# Thirty attempts at a barrier

Light excites electrons in a metal film on silicon, and some cross the barrier into the semiconductor. An electron that fails returns to the interface with its energy intact and its direction randomized.

**Problem.** At 1550 nm the photon energy $h\nu$ exceeds the barrier $\Phi$ by $\Delta=0.20$ eV. By what factor do $N=30$ attempts raise the yield over a single one? No curve is drawn for 30.

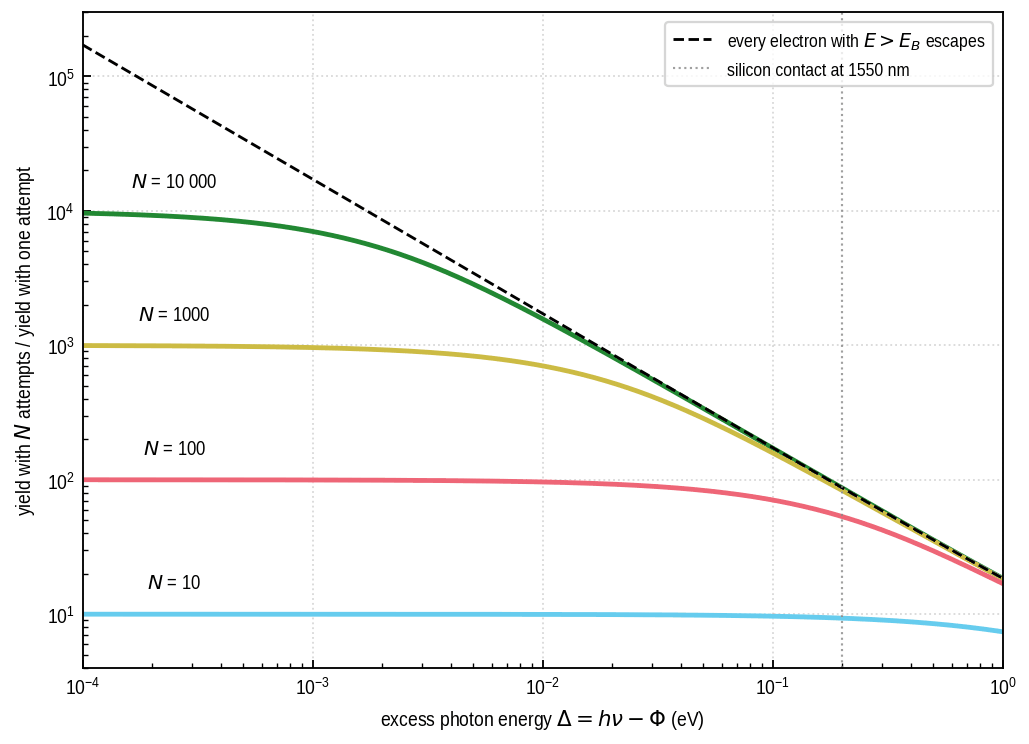

**Find the scaling.** The curves come from a free-electron model at zero temperature, with equal masses on both sides and no reflection where crossing is allowed. The barrier top lies $E_B=8.6$ eV above the bottom of the metal band. An electron with energy $\varepsilon\ll E_B$ to spare crosses with probability of about $\varepsilon/E_B$ per attempt, so it fails $N$ times with probability of about $e^{-N\varepsilon/E_B}$. The gain divided by $N$ therefore depends only on the product $N\Delta$.

Check this on the figure: follow the bend from green at $10^{-3}$ eV to yellow at $10^{-2}$ eV and salmon at $10^{-1}$ eV. Each step moves one decade right and one decade down, and the shape is kept.

**Use it.** Here $N\Delta=30\times0.20=6$ eV. The salmon curve, $N=100$, has the same product at $\Delta=0.06$ eV. Read its height there and multiply by $30/100$: the gain is about 24.

**New case.** The same contact now allows 500 attempts. Which drawn curve serves, and where?

*Solution.* The product is 100 eV, which yellow reaches at 0.1 eV. Half its height there is a gain of about 80. Seventeen times as many attempts have bought only some 3.3 times the yield. The dashed line at the dotted marker shows why: nearly every electron with enough energy already escapes. In a real film, energy lost between attempts would lower both gains.